Dear colleague,

A corona-charged oxide that leaks by Fowler--Nordheim injection has a decay law with one intrinsic time and one intrinsic field. Everything below follows from this law, including which features of your decay curve carry information about the starting charge and which do not.

\section*{Premises and solution}

Positive corona charge of areal density $Q$ sits on the outer oxide surface, and an equal negative charge sits in the accumulated n-type semiconductor. I take zero field above the surface, no charge inside the oxide and no trapping. The oxide field is then uniform. I count it positive when it points from the charged surface to the semiconductor, so that $Q=\varepsilon E$, with $\varepsilon$ the permittivity of the oxide. The sample is isolated, so the leakage current density $J$ is the sole cause of a change in $Q$:
\begin{equation}
\varepsilon\frac{dE}{dt}=-J=-A E^2 e^{-B/E},\qquad E(0)=E_0>0 .
\label{ode}
\end{equation}
The positive coefficients $A$ and $B$ are constants. With $u=1/E$ the equation becomes $du/dt=(A/\varepsilon)e^{-Bu}$, hence $d(e^{Bu})/dt=AB/\varepsilon$. Integration from $t=0$ gives
\begin{equation}
E(t)=\frac{B}{\ln\!\left[e^{B/E_0}+ABt/\varepsilon\right]} .
\label{sol}
\end{equation}

\section*{Dimensional analysis}

Equation \eqref{ode} contains $A$ and $\varepsilon$ as the ratio $A/\varepsilon$, whose dimension is 1/(field $\times$ time). The five quantities $E$, $E_0$, $B$, $A/\varepsilon$ and $t$ involve two independent dimensions, field and time. Three dimensionless groups remain:
\begin{equation}
\frac{E}{B},\qquad \beta=\frac{B}{E_0},\qquad s=\frac{t}{\tau},\qquad \tau=\frac{\varepsilon}{AB}.
\end{equation}
Dimensional analysis alone allows $E/B$ to be any function of $\beta$ and $s$. The solution is more restrictive: $E/B=1/\ln(e^{\beta}+s)$ depends on the sum $e^\beta+s$. All decays are therefore pieces of one curve, and a different starting field amounts to a shift of the time origin. The size of that shift is
\begin{equation}
t_0=\tau e^{\beta}=\frac{\varepsilon E_0^2}{B J_0}=\frac{1}{\beta}\,\frac{Q_0}{J_0},
\label{knee}
\end{equation}
where $J_0=AE_0^2e^{-\beta}$ and $Q_0=\varepsilon E_0$ are the initial current density and charge. The knee time $t_0$ is thus the naive discharge time $Q_0/J_0$ divided by $\beta$. With $x=t/t_0$ the solution reads
\begin{equation}
\frac{E}{E_0}=\frac{1}{1+\beta^{-1}\ln(1+x)} .
\label{scaled}
\end{equation}

\section*{Short and long times}

For $x\ll1$ I insert $\ln(1+x)=x-x^2/2+\dots$ into \eqref{scaled} and expand at fixed $\beta$:
\begin{equation}
\frac{E}{E_0}=1-\frac{x}{\beta}+\left(\frac{1}{2\beta}+\frac{1}{\beta^2}\right)x^2+\dots
\label{early}
\end{equation}
The linear term is $-J_0t/(\varepsilon E_0)$, the discharge at constant initial current. The quadratic term is positive because the current falls with the field.

For $t\gg t_0$ I write $\Lambda=\ln(t/\tau)$. The logarithm in \eqref{sol} is $\Lambda+\ln(1+t_0/t)$, so
\begin{equation}
E=\frac{B}{\Lambda}\left[1-\frac{t_0}{t\,\Lambda}+\dots\right].
\label{late}
\end{equation}
The leading term does not contain $E_0$. It falls as an inverse logarithm, whereas the memory of the start fades faster, with relative size $t_0/(t\Lambda)$. For two starts with knee times $t_{0}^{\rm low}>t_{0}^{\rm high}$, belonging to the lower and the higher starting field, the relative difference of the fields at late time is $(t_{0}^{\rm low}-t_{0}^{\rm high})/(t\Lambda)$ to leading order.

\section*{Large $\beta$: a knee, a straight line, a bend}

When $E_0\ll B$, the inverse logarithm begins as a straight line against $\ln t$. Let $\ell=\beta^{-1}\ln(1+x)$. As long as $\ell\ll1$, equation \eqref{scaled} gives
\begin{equation}
E=E_0\left(1-\ell+\ell^2-\dots\right)
\simeq E_0-\frac{E_0^2}{B}\ln\!\left(1+\frac{t}{t_0}\right).
\label{linear}
\end{equation}
For $t\gg t_0$ this is a straight line against $\ln t$. Its leading correction is $+E_0\ell^2$. The expansion parameter reaches $\ell=1$ when the field has dropped to $E_0/2$, which happens at
\begin{equation}
t_{1/2}=t_0\left(e^{\beta}-1\right).
\label{half}
\end{equation}
The knee is therefore at $t_0=\tau e^\beta$ and the bend away from the straight line, for large $\beta$, near $\tau e^{2\beta}$. For $t\gg t_0$ with $\ln(t/t_0)\ll\beta$, \eqref{late} and \eqref{linear} both hold, since $\Lambda=\beta+\ln(t/t_0)$. The oxide forgets its starting field while its field is still close to the starting value: the forgotten quantity is the offset $t_0$ in time.

The steepest point on a plot of $E$ against $\ln t$ can be located for every $\beta$. The slope is
\begin{equation}
-\frac{dE}{d\ln t}=\frac{E^2}{B}\,\frac{x}{1+x}
=B\,\frac{x}{(1+x)\,[\beta+\ln(1+x)]^2}.
\end{equation}
Setting the derivative of its logarithm to zero gives
\begin{equation}
2x_s=\beta+\ln(1+x_s),\qquad
\left(-\frac{dE}{d\ln t}\right)_{\max}=\frac{B}{4x_s(1+x_s)} .
\label{steep}
\end{equation}
The function $2x-\ln(1+x)$ rises monotonically from zero for $x>0$, so there is one such point, and it is a maximum because the slope vanishes at both ends. For $\beta\gg1$, one iteration gives $x_s\simeq\beta/2+\frac12\ln(\beta/2)$, and then
\begin{equation}
\left(-\frac{dE}{d\ln t}\right)_{\max}\simeq\frac{E_0^2}{B}
\left[1-\frac{2}{\beta}\left(1+\ln\frac{\beta}{2}\right)\right].
\label{steepbig}
\end{equation}
The straight line of \eqref{linear} thus overestimates the steepest slope, by a relative amount of order $(\ln\beta)/\beta$. For $\beta\ll1$ the same condition gives $x_s\simeq\beta-\beta^2/2$.

\section*{Small $\beta$: a power law before the logarithm}

The opposite regime, $E_0\gg B$, is a limit of the mathematical model. Let $k=At/\varepsilon$, so that $s=kB$. For $B/E_0\ll1$ and $kB\ll1$ the logarithm in \eqref{sol} expands as
\begin{equation}
\ln\!\left(e^{B/E_0}+kB\right)=B\left(\frac1{E_0}+k\right)-B^2\left(\frac{k}{E_0}+\frac{k^2}{2}\right)+\dots
\end{equation}
and division gives
\begin{equation}
E=\frac{E_0}{1+kE_0}\left[1+Bk\,\frac{1+kE_0/2}{1+kE_0}+\dots\right].
\label{smallB}
\end{equation}
The prefactor solves $\varepsilon\,dE/dt=-AE^2$, which is \eqref{ode} with the exponential set to one. The plateau now ends at $kE_0=1$, that is at $t=\beta\tau$. For $\beta\tau\ll t\ll\tau$ there is a power law,
\begin{equation}
E\simeq\frac{\varepsilon}{At}\left[1-\frac{\beta\tau}{t}+\frac{t}{2\tau}\right],
\label{power}
\end{equation}
whose two leading corrections cancel at $t=\tau\sqrt{2\beta}$. The inverse logarithm takes over at $t\sim\tau$. Since $B/E$ grows during a decay, a sample that starts with $\beta>1$ never enters the power-law regime.

\section*{One parameter at a time}

\textbf{$A$, $\varepsilon$ and $t$.} At fixed $E_0$ these enter as $At/\varepsilon$. Small $A$, large $\varepsilon$ and short $t$ are one regime, described by \eqref{early}. Large $A$, small $\varepsilon$ and long $t$ are another, described by \eqref{late}. Doubling $A$ has the effect of doubling the waiting time.

\textbf{$E_0$ at fixed $t$.} For small $E_0$ the sample sits on its plateau,
\begin{equation}
E\simeq E_0\left[1-\frac{At}{\varepsilon}E_0e^{-B/E_0}\right].
\label{smallE0}
\end{equation}
For $E_0\to\infty$ I expand $e^\beta=1+\beta+\dots$ and find
\begin{equation}
E\simeq\frac{B}{\ln(1+s)}\left[1-\frac{B/E_0}{(1+s)\ln(1+s)}\right].
\label{ceiling}
\end{equation}
The leading term is a ceiling: $e^{B/E_0}>1$ for every finite $E_0$, so no starting field leaves more than $B/\ln(1+t/\tau)$ after a time $t$. For $t\gg\tau$ the crossover is at $t_0=t$, or
\begin{equation}
E_0^{\times}=\frac{B}{\ln(t/\tau)} .
\end{equation}
A sample started at $E_0^\times$ has the field $B/(\Lambda+\ln2)$ at time $t$.

\textbf{$B$.} Small $B$ is covered by \eqref{smallB}. Large $B$ at fixed $At/\varepsilon$ gives \eqref{smallE0} again, so the loss is exponentially small in $B/E_0$.

\textbf{Thickness $d$.} The voltage across the oxide is $V=Ed$. At fixed $E_0$ the thickness is a plain factor in $V$. At fixed starting voltage $V_0$ it enters the exponent, because $\beta=Bd/V_0$:
\begin{equation}
V=\frac{Bd}{\ln\!\left[e^{Bd/V_0}+s\right]} .
\end{equation}
Thick oxides keep their voltage, $V\simeq V_0[1-(sV_0/Bd)\,e^{-Bd/V_0}]$. In the limit $d\to0$ the voltage is proportional to thickness, $V\simeq Bd/\ln(1+s)$, with the relative correction $-(Bd/V_0)/[(1+s)\ln(1+s)]$. The leading terms of the two behaviours meet at $d^\times=(V_0/B)\ln(1+s)$.

The logarithmic sensitivities $S_p=\partial\ln E/\partial\ln p$ join these limits:
\begin{equation}
S_A=-\frac EB\,\frac{x}{1+x},\qquad
S_{E_0}=\frac{E}{E_0}\,\frac{1}{1+x},\qquad
S_B=1-\frac EB\,\frac{\beta+x}{1+x}.
\label{sens}
\end{equation}
They obey $S_{E_0}+S_B-S_A=1$. This is the scaling statement that multiplying $E_0$ and $B$ by a factor, and dividing $A$ by it, multiplies $E$ by that factor. At $t=0$ the whole weight lies on $E_0$. As $t\to\infty$ it moves to $B$.

\section*{Numbers for the 50 nm oxide}

I model your oxide on n-type 4H-SiC as a uniform layer of thickness 50 nm with an assumed relative permittivity of 3.9, an assumed $A$ of 10⁻⁶ A/V$^2$ and an assumed $B$ of 20 V/nm. The results are those of this model. The intrinsic time is $\tau$ = 1.73 × 10⁻¹⁵ s. The table lists three starting fields. The last row is the ceiling, for which $\beta=0$ and $t_0=\tau$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$E_0$ & $\beta$ & $t_0$ & \multicolumn{3}{c}{$E$ (V/nm) after}\\
(V/nm) & & (s) & 1 s & 1000 s & 1000000 s\\
\hline
0.5 & 40 & 406 & 0.5000 & 0.4849 & 0.4183\\
0.6 & 33.3 & 0.517 & 0.5812 & 0.4890 & 0.4183\\
0.8 & 25 & 1.24 × 10⁻⁴ & 0.5884 & 0.4890 & 0.4183\\
$\infty$ & 0 & 1.73 × 10⁻¹⁵ & 0.5884 & 0.4890 & 0.4183\\
\hline
\end{tabular}
\end{center}

After 1 s the crossover field $E_0^\times$ is 0.588 V/nm. It lies between the first two starting fields: the sample started at 0.5 V/nm is still before its knee, and the other two are past theirs. After 1000000 s the first and third samples differ by a relative amount of 8.50 × 10⁻⁶, in line with the memory term derived from \eqref{late}.

The higher the starting field, the earlier the decay leaves its plateau, and all three decays merge from below into the ceiling $B/\ln(1+t/\tau)$. The curves show the field $E$ of \eqref{sol} against time on a logarithmic axis for the starting fields of the table, with $A$ = 10⁻⁶ A/V$^2$, $B$ = 20 V/nm and a relative permittivity of 3.9 held fixed.

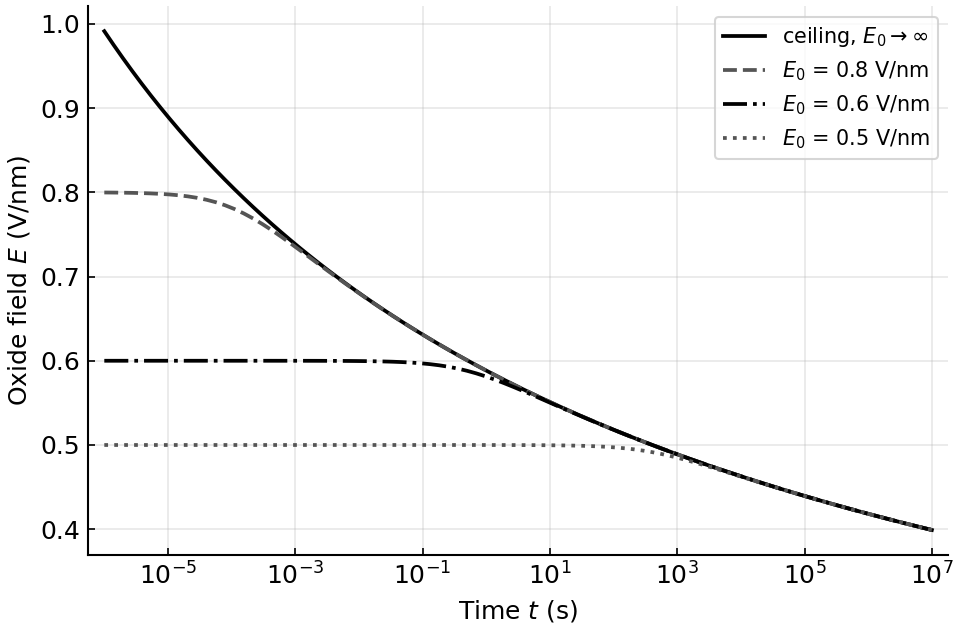

Take the start at 0.8 V/nm in more detail. The initial current density is 8.89 A/m$^2$, and the naive discharge time $Q_0/J_0$ is 0.00311 s. The steepest point has $x_s$ = 13.8 and occurs at 0.00172 s, where the field falls by 0.0560 V/nm per decade of time. The straight-line estimate $(E_0^2/B)\ln10$ is 0.0737 V/nm per decade. Half the starting field is reached after 8.95 × 10⁶ s.

In voltage, this sample starts at 40 V and holds 29.4 V across the oxide after 1 s. For the same starting voltage and waiting time the crossover thickness $d^\times$ is 68.0 nm. Your oxide is thinner than that, so its voltage is on the side set by $Bd/\Lambda$. The sensitivities there are $S_A$ = −0.0294 and $S_B$ = 0.970. Doubling $A$ would lower the remaining field by 2.00 percent.

\section*{What to extract from a decay}

Equation \eqref{sol} says that $1/E$ is linear in $\ln(t+t_0)$ with slope $1/B$. Two readings $E_1$ at $t_1$ and $E_2$ at $t_2>t_1$, with $t_0$ ignored, give an apparent coefficient
\begin{equation}
B_{\rm app}=\frac{\ln(t_2/t_1)}{1/E_2-1/E_1}
=B\,\frac{\ln(t_2/t_1)}{\ln[(t_2+t_0)/(t_1+t_0)]}
\simeq B\left[1+\frac{t_0(1/t_1-1/t_2)}{\ln(t_2/t_1)}\right],
\label{app}
\end{equation}
where the last form holds for $t_0\ll t_1$. The bias is upward. For the model sample started at 0.6 V/nm and read at 10 s and 1000 s, it is 1.10 percent. A later first reading reduces it in proportion to $t_0/t_1$ if $t_2/t_1$ is kept fixed.

Once $B$ is known, a late reading gives $\tau=t\,e^{-B/E}$ and hence $A=\varepsilon/(B\tau)$. An error $\delta B$ then changes $\ln\tau$ by $-\delta B/E$, so the relative error of $B$ is multiplied by $B/E$ on its way into $\ln\tau$. The weak dependence of the late field on $A$ is the same fact seen from the other side: the late decay fixes $A$ poorly. To learn about the starting charge when $\beta\gg1$, read the field before $t_0$.